\section*{Adhesion-limited aspect ratio under one-sided capillary suction}

A wetting liquid held in the gap between two lines is at a lower pressure than the gas around them. A line with liquid on one side and gas on the other is therefore pushed towards the liquid, and the interface at its foot has to carry the resulting moment. We derive the largest ratio of height to width for which that interface holds.

\subsection*{Geometry and premises}

Two identical parallel lines of rectangular cross-section, with height $H$ and width $w$, stand on a flat rigid substrate. A gap of width $s$ separates them. They are so long that nothing depends on the coordinate $y$ along them, and all forces and moments are taken per unit length in $y$. By symmetry it is enough to follow one line. Let $z$ be the height above the substrate and $x$ the distance from the mid-plane of this line, counted positive towards the gap. The wet face is at $x=+w/2$ and the dry face at $x=-w/2$. The aspect ratio is $A=H/w$. Tensile stress is positive, and pressures and stresses are measured from the state of uniform ambient gas pressure.

\begin{itemize}
\item[(P1)] Liquid at rest fills the gap to a level $h\le H$, without cavitating. The outer faces and the tops of the lines are dry. The liquid has surface tension $\gamma$ and meets the sidewalls at the contact angle $\theta$, measured through the liquid, with $0\le\theta<\pi/2$. Weight is left out.
\item[(P2)] Each line is homogeneous, isotropic and linearly elastic, with Young's modulus $E$ and Poisson's ratio $\nu$, and has no residual stress or surface stress of its own. It is slender, $w\ll H$, and bends as an Euler--Bernoulli beam clamped at its foot: cross-sections stay plane and normal to the axis, and slopes are small.
\item[(P3)] The line detaches when the largest tensile stress that beam theory gives at its foot reaches the adhesion strength $\sigma_a$. This defines $\sigma_a$ as a nominal stress. The line does not yield, break or slide before then.
\item[(P4)] The load is the pressure difference across the line. The direct pull of the meniscus at the contact line is left out.
\item[(P5)] The pressure is that of the undeformed gap.
\end{itemize}

Steps 1 to 4 use all five premises. Steps 5 and 6 lift (P4) and (P5) in turn and convert them into inequalities.

\subsection*{Step 1: the suction in the gap}

\paragraph{Predict.} Which of the lengths $h$, $w$ and $s$ sets the pressure in the liquid? Decide before reading on.

\medskip
A weightless liquid at rest has a uniform pressure. Write it as $-p$, so that $p>0$ is a suction. By the Young--Laplace law the meniscus then has the constant curvature $p/\gamma$. It is straight along $y$, so its cross-section is a circular arc of radius $R=\gamma/p$.

At the wall the tangent of the arc makes the angle $\theta$ with the vertical. The radius drawn to that point is perpendicular to the tangent and makes the angle $\theta$ with the horizontal. The centre of the circle lies above the middle of the gap, so $R\cos\theta=s/2$. The suction in the undeformed gap is therefore
\begin{equation}
p_0=\frac{2\gamma\cos\theta}{s}.
\label{eq:suction}
\end{equation}
It is set by the gap and is independent of $h$ and $w$.

An energy balance gives the same factor. Lowering the level by $\mathrm{d}h$ dries a strip of height $\mathrm{d}h$ on each of two walls. By Young's equation this raises the surface energy by $2\gamma\cos\theta\,\mathrm{d}h$. The work needed to withdraw the volume $s\,\mathrm{d}h$ against the suction is $p_0s\,\mathrm{d}h$, and equating the two gives Eq.~\eqref{eq:suction} again.

\subsection*{Step 2: the bending moment}

\paragraph{Predict.} As the liquid evaporates, its level falls. At which level is the line loaded most heavily, and at which height in the line is the moment largest?

\medskip
If both faces bordered equal gaps filled to the same level, the two pressures would cancel. With one face dry, a uniform suction $p$ leaves a net force $p\,\mathrm{d}z'$ towards the gap on every strip $\mathrm{d}z'$ below the level $h$. Cut the line at a height $z\le h$. A strip at $z'>z$ acts on the cut with the lever arm $z'-z$. Counting a moment as positive when it tips the line towards the gap, we obtain
\begin{equation}
M(z)=\int_z^h p\,(z'-z)\,\mathrm{d}z'=\frac{p\,(h-z)^2}{2}.
\label{eq:moment}
\end{equation}
The suction $p_0$ does not depend on $h$, so the moment is largest at the foot, $z=0$, and for a full gap, $h=H$. From here on we take this state, with the meniscus at the top of the sidewalls. The moment at the foot is
\begin{equation}
M_0=\frac{pH^2}{2},
\label{eq:footmoment}
\end{equation}
which is the total force $pH$ times the lever arm $H/2$.

\subsection*{Step 3: the stress at the foot}

\paragraph{Predict.} Which edge of the foot is in tension, the wet one or the dry one? By what factor does the stress change if $w$ is doubled at a fixed moment?

\medskip
Let $v(z)$ be the deflection towards the gap, and let primes on $v$ denote derivatives with respect to $z$. Since cross-sections stay plane, the vertical strain is linear in $x$. The pressure exerts no vertical force on the line, so the strain averages to zero over the width, and $\varepsilon_{zz}=-xv''$.

A long line cannot stretch along $y$, and beam theory sets $\sigma_{xx}=0$ in Hooke's law. The condition $\varepsilon_{yy}=0$ then gives $\sigma_{yy}=\nu\sigma_{zz}$, and hence $\varepsilon_{zz}=(1-\nu^2)\sigma_{zz}/E$. Thus
\begin{equation}
\sigma_{zz}=-E'xv'',\qquad E'=\frac{E}{1-\nu^2}.
\label{eq:hooke}
\end{equation}
The moment of this stress over the cut must balance the applied moment:
\begin{equation}
M=-\int_{-w/2}^{w/2}x\,\sigma_{zz}\,\mathrm{d}x=\frac{E'w^3}{12}\,v''.
\label{eq:beam}
\end{equation}
Eliminating $E'v''$ between Eqs.~\eqref{eq:hooke} and \eqref{eq:beam} gives $\sigma_{zz}=-12Mx/w^3$. The tension is largest at $x=-w/2$, the dry edge. At the foot it has the value
\begin{equation}
\sigma_f=\frac{6M_0}{w^2}=3pA^2.
\label{eq:stress}
\end{equation}
Doubling $w$ at a fixed moment divides the stress by four, because both the area that carries the stress and its lever arm double.

\subsection*{Step 4: the largest aspect ratio}

\paragraph{Predict.} Combine Eqs.~\eqref{eq:suction} and \eqref{eq:stress} with the detachment criterion. How much more adhesion is needed to double the aspect ratio? Does a stiffer line help?

\medskip
By (P5) we put $p=p_0$, so that
\begin{equation}
\sigma_f=\frac{6\gamma\cos\theta}{s}\left(\frac{H}{w}\right)^2.
\label{eq:stressfull}
\end{equation}
This rises steadily with $H/w$. By (P3) the line stays attached while $\sigma_f<\sigma_a$, and the limiting aspect ratio is
\begin{equation}
\boxed{\,A_0=\left(\frac{H}{w}\right)_{\max}=\sqrt{\frac{\sigma_a\,s}{6\gamma\cos\theta}}\,}
\label{eq:result}
\end{equation}
Doubling $A_0$ takes four times the adhesion strength, or a quarter of $\gamma\cos\theta$. The modulus is absent, since equilibrium and the linear stress profile fix the stress without it.

Detachment does not stop once it has begun. Suppose that a strip of width $a$ at the dry edge has let go and that the remaining bond again carries a linear stress profile. The same moment then produces the peak stress $6M_0/(w-a)^2$, which grows with $a$.

The largest height is $wA_0$, proportional to $w\sqrt{s}$. If $w$ and $s$ are both multiplied by a factor $k$, the limiting aspect ratio is multiplied by $k^{1/2}$ and the limiting height by $k^{3/2}$.

\subsection*{Step 5: the pull at the contact line}

We now lift (P4) and keep (P5).

\paragraph{Predict.} The meniscus pulls on the wall along its own tangent. For $\theta=0$ this pull points straight down. Does it relieve the tension at the dry edge or add to it?

\medskip
The pull has magnitude $\gamma$ and acts at $x=w/2$, $z=H$. Its component $\gamma\sin\theta$ towards the gap has the lever arm $H$ about the centre of the foot. Its downward component $\gamma\cos\theta$ has the lever arm $w/2$ and also tips the line towards the gap. In addition, the downward component spreads a uniform compression $\gamma\cos\theta/w$ over the foot. Superposing these stresses on that of the suction gives, at the dry edge,
\begin{equation}
\sigma_f=\frac{6}{w^2}\left(\frac{p_0H^2}{2}+\gamma H\sin\theta+\frac{\gamma w\cos\theta}{2}\right)-\frac{\gamma\cos\theta}{w}.
\label{eq:pull}
\end{equation}
The downward component contributes $(3-1)\gamma\cos\theta/w$, so it adds to the tension. Taking out the factor $6\gamma\cos\theta/s=\sigma_a/A_0^2$, we find
\begin{equation}
\frac{\sigma_f}{\sigma_a}=\frac{A^2+bA+c}{A_0^2},\qquad b=\frac{s}{w}\tan\theta,\qquad c=\frac{s}{3w}.
\label{eq:quadratic}
\end{equation}
For $A_0^2>c$ the condition $\sigma_f=\sigma_a$ has one positive root,
\begin{equation}
A_1=\sqrt{A_0^2-c+\frac{b^2}{4}}-\frac{b}{2},
\label{eq:Aone}
\end{equation}
and $A_1<A_0$ because $b\ge0$ and $c>0$. The two added terms in Eq.~\eqref{eq:quadratic} are small compared with $A^2$ when
\begin{equation}
\frac{b}{A}=\frac{s}{H}\tan\theta\ll1,\qquad \frac{c}{A^2}=\frac{sw}{3H^2}\ll1.
\label{eq:small}
\end{equation}
These inequalities are the content of (P4).

\subsection*{Step 6: the narrowing of the gap}

We now restore (P4), assume the inequalities \eqref{eq:small}, and lift (P5).

\paragraph{Predict.} Both lines lean into the gap. What does this do to the suction? Can the equilibrium be lost before the foot detaches?

\medskip
The suction is still uniform, but its value $p$ is now unknown. Insert Eq.~\eqref{eq:moment} with $h=H$ into Eq.~\eqref{eq:beam} and integrate twice with $v(0)=v'(0)=0$:
\begin{equation}
v(z)=\frac{p\,z^2\,(6H^2-4Hz+z^2)}{2E'w^3}.
\label{eq:shape}
\end{equation}
The deflection and the slope at the top are
\begin{equation}
\delta=v(H)=\frac{3pH^4}{2E'w^3},\qquad \varphi=v'(H)=\frac{4\delta}{3H}.
\label{eq:tip}
\end{equation}
Let $u=2\delta/s$ be the fraction by which the gap has closed at the meniscus. The tangent of the meniscus at the tilted wall makes the angle $\theta-\varphi$ with the vertical, so the construction of Step 1 gives $p=2\gamma\cos(\theta-\varphi)/[s(1-u)]$.

To first order in the slope, the tilt changes the cosine by the fraction $\varphi\tan\theta=\tfrac{2}{3}u\,(s/H)\tan\theta$. By Eq.~\eqref{eq:small} this is small compared with $u$, and we drop it. Then $p=p_0/(1-u)$, and Eq.~\eqref{eq:tip} becomes
\begin{equation}
u(1-u)=\frac{3p_0wA^4}{E's}=\eta\left(\frac{A}{A_0}\right)^4,\qquad
\eta=\frac{\sigma_a^2\,w}{6E'\gamma\cos\theta},
\label{eq:closure}
\end{equation}
where the second form uses $3p_0=\sigma_a/A_0^2$. The left side has its maximum $1/4$ at $u=1/2$. The solution that starts from $u=0$ therefore grows with $A$ until it ends at $u=1/2$, at the aspect ratio
\begin{equation}
A_c=\frac{A_0}{(4\eta)^{1/4}}.
\label{eq:collapse}
\end{equation}
Beyond $A_c$, Eq.~\eqref{eq:closure} has no real solution; we call this elastic collapse.

Along the solution, Eq.~\eqref{eq:stress} gives
\begin{equation}
\frac{\sigma_f}{\sigma_a}=\frac{(A/A_0)^2}{1-u}.
\label{eq:amplified}
\end{equation}
This ratio rises with $A$ and reaches $1/\sqrt{\eta}$ at $A_c$. For $\eta>1$ elastic collapse thus sets the limit, and for $\eta<1$ the foot detaches first.

In the second case, put $\sigma_f=\sigma_a$ in Eq.~\eqref{eq:amplified} to get $(A/A_0)^2=1-u$. Equation~\eqref{eq:closure} then reduces to $u=\eta(1-u)$, and detachment occurs at
\begin{equation}
u=\frac{\eta}{1+\eta},\qquad A_2=\frac{A_0}{\sqrt{1+\eta}}.
\label{eq:Atwo}
\end{equation}
Stiffness enters through $\eta$, and $A_2$ approaches $A_0$ from below as the line is made stiffer. The content of (P5) is $\eta\ll1$. Equation~\eqref{eq:result} therefore holds under (P1) to (P3), together with the inequalities \eqref{eq:small} and $\eta\ll1$.

\subsection*{Numerical illustration}

Consider a model of carbon hard-mask lines on silicon nitride, drying after an isopropanol rinse. The lines have $w=$ 20~nm and the gap is $s=$ 30~nm. The nitride is treated as rigid. For the liquid we assume $\gamma=$ 0.02~N/m and $\theta=$ 15$^\circ$. For the line we assume $E=$ 100~GPa and $\nu=$ 0.25, and for the interface we assume $\sigma_a=$ 200~MPa. All five values are assumed parameters, so the results are those of the model.

\paragraph{Predict.} One pair of lines is 120~nm tall and another is 160~nm tall. Which of them stays attached?

\medskip
Equation~\eqref{eq:suction} gives a suction of $p_0=$ 1.29~MPa. Equation~\eqref{eq:result} gives $A_0=$ 7.19, which corresponds to a height of 144~nm.

At this height the two ratios in Eq.~\eqref{eq:small} are 0.056 and 0.0097. Including the pull at the contact line by Eq.~\eqref{eq:Aone} gives $A_1=$ 6.96, which is 3.2\,\% below $A_0$.

With $E'=$ 107~GPa we find $\eta=$ 0.065. This is below one, so adhesion sets the limit; elastic collapse would need $A_c=$ 10.1. By Eq.~\eqref{eq:Atwo}, each top has moved by 0.91~nm at detachment, and $A_2=$ 6.97, which is 3.1\,\% below $A_0$.

For the lines of height 120~nm, Eq.~\eqref{eq:stressfull} gives a foot stress of 139~MPa. Their aspect ratio of 6.0 lies below $A_0$, $A_1$ and $A_2$, and they stay attached. For the lines of height 160~nm it gives 247~MPa. Their aspect ratio of 8.0 lies above all three limits, and they detach, starting at the dry edge of the foot.

How far can better adhesion raise the limiting aspect ratio? The plot shows the limits against $\sigma_a$ for $w=$ 20 nm and $s=$ 30 nm, with $\gamma$, $\theta$, $E$ and $\nu$ as above: $A_0$ grows as $\sqrt{\sigma_a}$, and the pull at the contact line keeps $A_1$ a little below it. With the narrowing of the gap included, the limit $A_2$ bends away from $A_0$ and meets $A_c=$ 10.1 at $\sigma_a=$ 786 MPa, where $\eta=1$; beyond this point elastic collapse sets the limit, and more adhesion gains nothing.

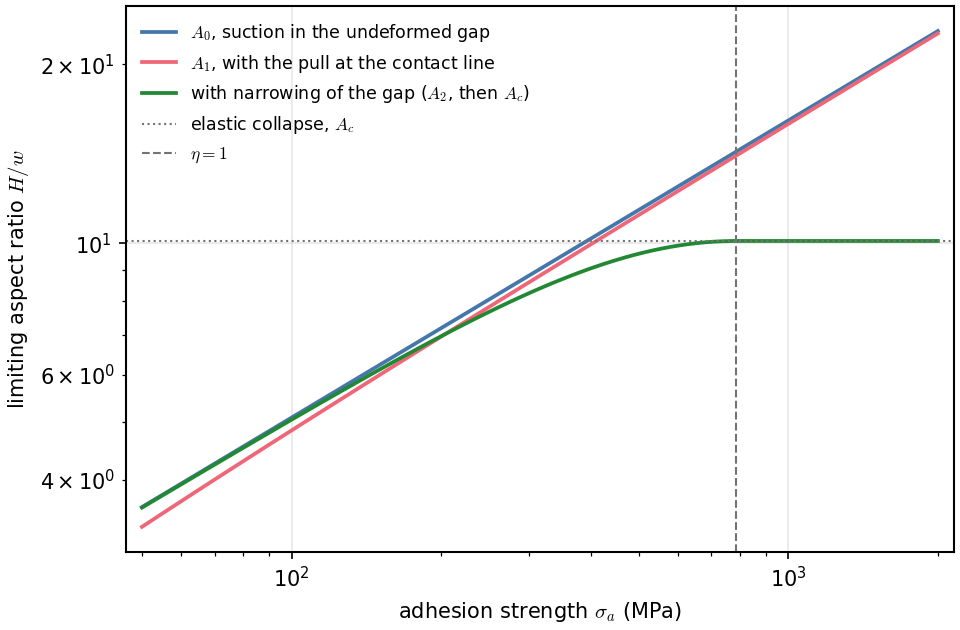

